Screw-dislocation spacing in a twist-bonded (001) silicon interface

Student: Two identical silicon crystals meet on (001), one turned by a small angle θ about the common normal. I'm told that the interface relaxes into a square network of screw dislocations with spacing

D = b / (2 sin(θ/2)), b = a/√2,

where a is the edge of the cubic cell. Why isn't b equal to a?

Lecturer: Silicon has a face-centred cubic translation lattice. Its translations within an (001) plane are generated by (a/2)[110] and (a/2)[1̄10]. These two are perpendicular, and each has length a/√2. They span a square mesh, so no nonzero translation in the plane is shorter.

Student: That shows that a/√2 is available. It doesn't show that the network uses it.

Lecturer: Then compare energies, once we have the spacing. First the axes: x along [110], y along [1̄10], z along [001], pointing from the lower crystal to the upper one. Positive angles are counterclockwise seen from +z. The upper crystal is turned by +θ/2 and the lower one by −θ/2. At θ = 0 the join is a perfect crystal, which serves as the reference.

FIRST DERIVATION: COUNTING THE OFFSET

Lecturer: Choose a point p = (pₓ, p_y) in the interface, measured from a point where the two crystals match. Ask where the material now at p sat in the reference crystal. The upper material came from R(−θ/2)p and the lower material from R(+θ/2)p, where R(φ) is the rotation by φ:

R(φ)p = p cos φ + (−p_y, pₓ) sin φ.

Define the offset B as the lower reference position minus the upper one. The cosine terms cancel:

B(p) = R(θ/2)p − R(−θ/2)p = 2 sin(θ/2) (−p_y, pₓ).

Student: So the offset grows steadily with distance. I see no dislocations in that.

Lecturer: They enter through the lattice. An offset equal to a translation restores the perfect match. Such points satisfy

2 sin(θ/2) p_y = m b and 2 sin(θ/2) pₓ = n b,

with integers m and n. They form a square grid with spacing b/(2 sin(θ/2)). The premise of relaxation is that the region around each grid point becomes a patch of perfect crystal, so that the change of offset is gathered into lines between patches. A line across which the offset changes by a lattice translation is a dislocation with that translation as its Burgers vector.

Student: Why screw and not edge?

Lecturer: Follow one component. Bₓ depends on p_y and not on pₓ. The lines that carry the x component therefore lie at fixed p_y and run along x. Their Burgers vector is also along x, parallel to the line, which defines a screw dislocation. In the same way, the lines that carry the y component run along y. Moving from one patch to the next along y crosses one line and changes Bₓ by −b. Hence

2 sin(θ/2) D = b, so D = b / (2 sin(θ/2)).

Student: Now the energy comparison you promised.

Lecturer: Take a line energy κb² per unit length, with the same κ for both candidates. Two sets of lines at spacing D have length 2/D per unit area, so the energy per area is

2κb²/D = 4κb sin(θ/2).

A rival network with Burgers vectors a[100] and a[010] obeys the same offset count, with a in place of b. Its energy per area is larger by the factor a/b = √2. Within this line-energy model, the shorter vector wins.

SECOND DERIVATION: ADDING UP ELASTIC FIELDS

Student: Your first argument put the rotation in by hand. Suppose I know nothing about a twist and simply place screw dislocations in a crystal. Do they produce one?

Lecturer: Let's compute it. Start with lines along x, at heights z = 0 and positions y = nD₀, where n runs over all integers and D₀ is a trial spacing. The plane normal to [110] is a mirror plane of the crystal, so a displacement uₓ(y, z) along the lines separates from displacements across them. The stresses are

σₓ_y = C′ ∂uₓ/∂y, σₓ_z = C₄₄ ∂uₓ/∂z, C′ = (C₁₁ − C₁₂)/2.

Student: Where does C′ come from?

Lecturer: From our rotated axes. A shear γ between [110] and [1̄10] is a strain −γ/2 along [100] together with +γ/2 along [010]. The cubic energy density of that strain is (C₁₁ − C₁₂)γ²/4, which equals C′γ²/2. Force balance then reads

C′ ∂²uₓ/∂y² + C₄₄ ∂²uₓ/∂z² = 0.

With ζ = λz and λ = √(C′/C₄₄) this becomes Laplace's equation in y and ζ. For one line at the origin take

uₓ = (b/2π) φ,

where φ is the polar angle in the (y, ζ) plane. It runs from 0 to π in the upper crystal and from −π to 0 in the lower one. The jump of uₓ across the interface, upper minus lower, is b for y < 0 and zero for y > 0, so the line has a Burgers vector of length b.

Student: One line is easy. An infinite row of them has a sum that may not converge.

Lecturer: Sum the gradients, pairing n with −n. Since ∂φ/∂y = −ζ/(y² + ζ²) is the imaginary part of 1/(y + iζ), the identity

Σ 1/(w − n) = π cot(πw), w = (y + iζ)/D₀,

gives

∂uₓ/∂y = −(b/2D₀) sinh(2πζ/D₀) / [cosh(2πζ/D₀) − cos(2πy/D₀)].

The real part gives

∂uₓ/∂ζ = (b/2D₀) sin(2πy/D₀) / [cosh(2πζ/D₀) − cos(2πy/D₀)].

Far from the interface the second gradient vanishes. The first tends to −b/(2D₀) above and +b/(2D₀) below.

How far above the interface does the gradient of this one set become uniform? The plot follows ∂uₓ/∂y with the scaled height ζ/D₀ at three fixed positions: directly above a line, a quarter of a spacing to its side, and midway between two lines. Close to the interface the gradient is stronger than its far value above a line and weaker midway, but at a height ζ = D₀ the three curves have practically merged at −b/(2D₀).

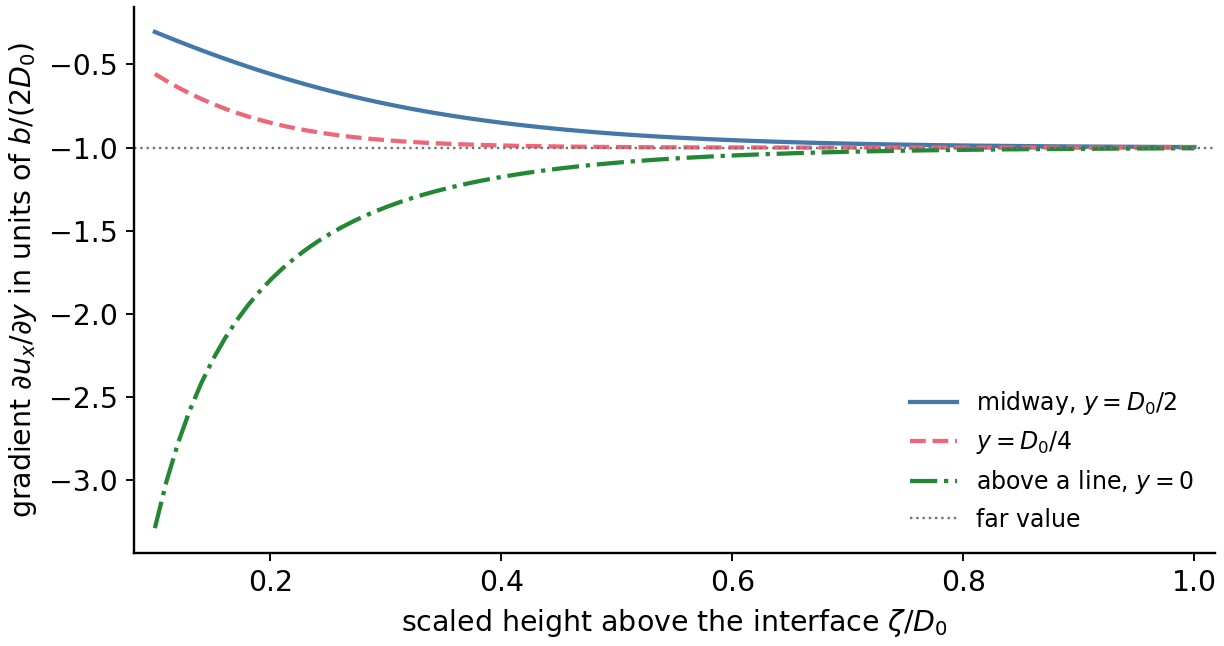

Student: Then you've made a shear, not a rotation. The crystal is stressed all the way to infinity.

Lecturer: Correct for one set. Its far stress has magnitude C′b/(2D₀). Now add a second set, the first one turned by a quarter turn about z. The elastic constants are unchanged by that turn, so the solution turns with it. It supplies ∂u_y/∂x, which tends to +b/(2D₀) above and −b/(2D₀) below. With q = b/(2D₀), the far upper crystal has

∂uₓ/∂y = −q, ∂u_y/∂x = +q.

The shear strain is half their sum, which is zero. The rotation is half of ∂u_y/∂x − ∂uₓ/∂y, which is +q above and −q below. To first order the relative twist is 2q = b/D₀.

Student: That gives b/θ, not b/(2 sin(θ/2)). You have proved a different formula.

Lecturer: I have stopped at first order. Let's finish at finite angle. Read u as a function of the final position r, so the reference position is X = r − u. Up to a constant shift, the far upper crystal obeys

X = (x + qy, y − qx) = √(1 + q²) R(−θ/2) r, with tan(θ/2) = q.

The upper crystal is thus turned by +θ/2, but also shrunk in the plane by the factor 1/√(1 + q²). In the lower crystal q changes sign, so the turn is −θ/2 and the shrinkage is the same.

Student: So there is still a stress, of second order in q.

Lecturer: And we remove it. Stretch all final in-plane positions by √(1 + q²), in both crystals together. The interface stays matched, because both sides receive the same stretch. Far away X = R(∓θ/2) r′, with r′ the stretched position, and a pure rotation carries no stress. The jumps in X are untouched, so each line keeps its Burgers vector. The spacing is stretched:

D = D₀ √(1 + q²) = D₀ / cos(θ/2).

Since tan(θ/2) = b/(2D₀), the trial spacing was D₀ = b/(2 tan(θ/2)). Therefore

D = b / (2 tan(θ/2) cos(θ/2)) = b / (2 sin(θ/2)).

Student: Could the atoms near the lines relax further and spoil this?

Lecturer: An added displacement with the period of the network has zero mean gradient in the plane. If it also leaves the far crystals stress-free, it changes neither the mean twist nor the spacing.

NUMBERS FOR THE SILICON MODEL

Student: Put in a twist of 0.5°.

Lecturer: I assume a lattice parameter a = 0.54 nm, so the lengths that follow belong to this model. Then b = 0.382 nm and

D = 43.8 nm.

The two sets together contain 4.57 × 10⁵ cm of dislocation line per cm² of interface.

Student: Would b/θ have done?

Lecturer: At this angle D exceeds b/θ by a relative amount of 3.2 × 10⁻⁶.

For the elastic field, use the compiled values C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa (Oses 2018). They give C′ = 50.9 GPa and λ = 0.800. One set alone would leave a far shear stress of 0.222 GPa, which the second set cancels. The varying part of the linear field falls off at large |z| as exp(−|z|/ℓ), with

ℓ = D₀/(2πλ) = 8.71 nm.

The elastic constants enter this depth through λ. They drop out of D, because λ rescales z and leaves the far gradients unchanged.

WHAT EACH ROUTE ASSUMES

Student: So which premises do I owe to which derivation?

Lecturer: Both share these:

• The crystals are identical and differ by a rotation about their common [001] normal, with no tilt and no lattice mismatch.
• The join at zero twist is a perfect crystal.
• The network consists of two straight, evenly spaced sets of undissociated lines with Burgers vectors of length a/√2.

The first route also assumes that the crystals are rigidly rotated apart from the relaxation at the interface, and that this relaxation forms perfectly matched patches. It takes the twist as given and finds the lines. It needs no elastic constants.

The second route also assumes half-crystals of infinite thickness, linear cubic elasticity for the field of the lines, and no stress far away. It takes the lines as given and finds the twist. It needs no matched patches.

Student: And for zinc-blende?

Lecturer: The translation lattice is again face-centred cubic, so the offset count is the same line by line. The shared premises must hold there too, including a perfect crystal at zero twist. With them, D = b/(2 sin(θ/2)) and b = a/√2 follow for zinc-blende as well.